**Student:** A distributed amplifier adds the currents of $N$ transistors. With enough of them, any gain should be possible at any frequency.

**Lecturer:** The lines attenuate, so no. Let me fix the model. The transistors are unilateral, with transconductance $g_m$, gate capacitance $C$ in series with $R_i$, and output resistance $R_{ds}$. These resistances are the sole losses. Both lines are uniform, matched at their ends and equal in phase per section, with impedances $Z_g$ and $Z_d$. The frequency $f=\omega/2\pi$ is far below line cutoff, and $\omega CR_i\ll1$, $\omega C_dR_{ds}\gg1$, where $C_d$ is the drain-line capacitance per section. To leading order in loss, the amplitude attenuations per section, in nepers, are

$$\alpha_g=\tfrac12\omega^2C^2R_iZ_g,\qquad \alpha_d=\frac{Z_d}{2R_{ds}} .$$

"Matched voltage gain" $A$ means the square root of power gain between matched ends. Half of each drain current travels to the load, and each transistor sits at mid-section:

$$A=\frac{g_m\sqrt{Z_gZ_d}}2\sum_{k=1}^{N}e^{-(k-1/2)\alpha_g-(N-k+1/2)\alpha_d}.$$

**Student:** That is a lot of parameters.

**Lecturer:** Ohms and seconds reduce $g_m,\omega,C,R_i,R_{ds},Z_g,Z_d$ to five ratios, plus $N$. The losses group them further. With $f_T=g_m/(2\pi C)$ and $f_{max}=\tfrac12f_T\sqrt{R_{ds}/R_i}$,

$$\tfrac12g_m\sqrt{Z_gZ_d}=\frac{2f_{max}}f\sqrt{\alpha_g\alpha_d}.$$

Set $x=N\alpha_g$, $y=N\alpha_d$, $s=(x+y)/2$, $d=(y-x)/2$. The sum equals $e^{-s}\sinh d/\sinh(d/N)$. Since $\sinh(d/N)\ge d/N$ for $d\ge0$, and swapping the lines changes nothing,

$$A\le\frac{2f_{max}}fF,\qquad F=\sqrt{s^2-d^2}\,e^{-s}\,\frac{\sinh d}{d}.$$

**Student:** Equal attenuations give $F=se^{-s}$, at most $1/e$. But perhaps unequal lines do better.

**Lecturer:** Fix $d>0$ and vary $s$. The maximum lies at $s^2-d^2=s$. Along these maxima,

$$\frac{d\ln F}{dd}=\ell-\frac ds,\qquad \ell=\coth d-\frac1d .$$

Now $t=d/s$ solves $t^2+t/d=1$, whereas

$$\ell^2+\frac{\ell}{d}=1+\frac1{\sinh^2d}-\frac{\coth d}{d}<1,$$

because $\sinh d\cosh d>d$. Hence $\ell<d/s$, and imbalance lowers the maximum. Therefore

$$\boxed{A\le\frac2e\,\frac{f_{max}}f}$$

with equality at $\alpha_g=\alpha_d=1/N$. Equal attenuations alone don't suffice: each line must lose one neper in total. Near that point, $eF\simeq1-(s-1)^2/2-d^2/3$.

**Student:** What happens far from it?

**Lecturer:** For low loss per section, $A=\tfrac12g_m\sqrt{Z_gZ_d}\,N\,H$ with $H=(e^{-x}-e^{-y})/(y-x)$. At fixed $y$:

| Regime | $H$ with leading correction |
|---|---|
| small $x$ | $\dfrac{1-e^{-y}}y\left[1-x\left(\dfrac1{1-e^{-y}}-\dfrac1y\right)\right]$ |
| large $x$ | $\dfrac{e^{-y}}x\left(1+\dfrac yx\right)$ |

The leading forms cross at $x=y/(e^y-1)$. Now read off each parameter, holding the others and retuning the line reactances:

- **$f$, $C$, $R_i$:** $A$ is flat, then falls as $f^{-2}$, $C^{-2}$, $R_i^{-1}$.
- **$Z_g$:** $A$ rises as $Z_g^{1/2}$, then falls as $Z_g^{-1/2}$.
- **$Z_d$, $R_{ds}$:** swap $x$ and $y$. $Z_d$ acts like $Z_g$; $A$ grows as $R_{ds}$, then levels off.
- **$g_m$:** $A$ is proportional to it.

**Student:** And my favourite, $N$?

**Lecturer:** For small $N$, $A\propto N[1-N(\alpha_g+\alpha_d)/2]$. For large $N$ and $\alpha_d>\alpha_g$, $A\propto e^{-N\alpha_g}[1-e^{-N(\alpha_d-\alpha_g)}]$. The turnover is at

$$N=\frac{\ln(\alpha_d/\alpha_g)}{\alpha_d-\alpha_g},$$

which tends to $1/\alpha$ for equal attenuations $\alpha$.

**Student:** Numbers, please. Silicon-on-insulator CMOS, $f_{max}=$ 250 GHz, at 60 GHz.

**Lecturer:** The bound is $A=$ 3.07, or 9.73 dB. It reaches unity at 184 GHz if the premises still hold there.

**Student:** One conjugately matched transistor has power gain $g_m^2R_{ds}/(4\omega^2C^2R_i)=(f_{max}/f)^2$. That beats your whole amplifier!

**Lecturer:** At that one frequency, yes: the distributed bound is $4/e^2$ of it in power, a difference of 2.67 dB.

**Student:** Can a design reach the bound without breaking your premises?

**Lecturer:** With cutoff $f_c=1/(\pi Z_gC)$, $\alpha_g=(f/f_c)(\omega CR_i)$. Reaching the bound thus needs $N=1/[(f/f_c)(\omega CR_i)]$, so small ratios demand many sections. Take a model with assumed $f/f_c=$ 0.2, $\omega CR_i=$ 0.2 and $Z_g=Z_d=$ 50 Ω. It needs:

| Quantity | Model value |
|---|---|
| $N$ | 25 |
| $C$ | 21.2 fF |
| $R_i$ | 25 Ω |
| $R_{ds}$ | 625 Ω |
| $g_m$ | 13.3 mS |
| $f_T$ | 100 GHz |

The leading-order sum over these sections gives the bound.

**Student:** Is the gain flat up to 60 GHz, then?

**Lecturer:** No. Here $y=1$ and $x=(f/f_0)^2$, with $f_0=$ 60 GHz. The low-$x$ form tends to 5.27, and the crossover is at 45.8 GHz. The drain-line premise also requires $f\gg1/(2\pi R_{ds}C_d)=$ 12 GHz, since $C_d=C$ here. At $f_0$ the gain is $1/(e-1)$ of the low-$x$ value, a drop of 4.70 dB. Maximum gain at one frequency has been bought with slope across the band.

At which frequencies does this design reach the bound? The plot shows the leading-order gain of the 25 sections, with all elements held at their model values, beside the bound for the same $f_{max}=$ 250 GHz. The curves touch only at $f_0=$ 60 GHz; on either side the gain lies below the bound, and it falls throughout the plotted range.

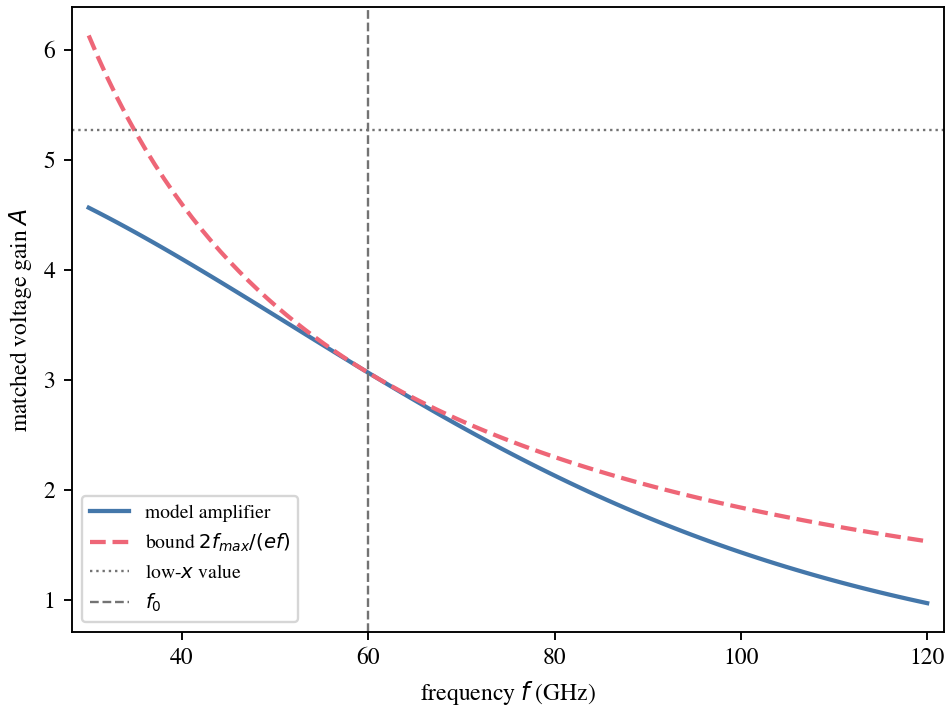

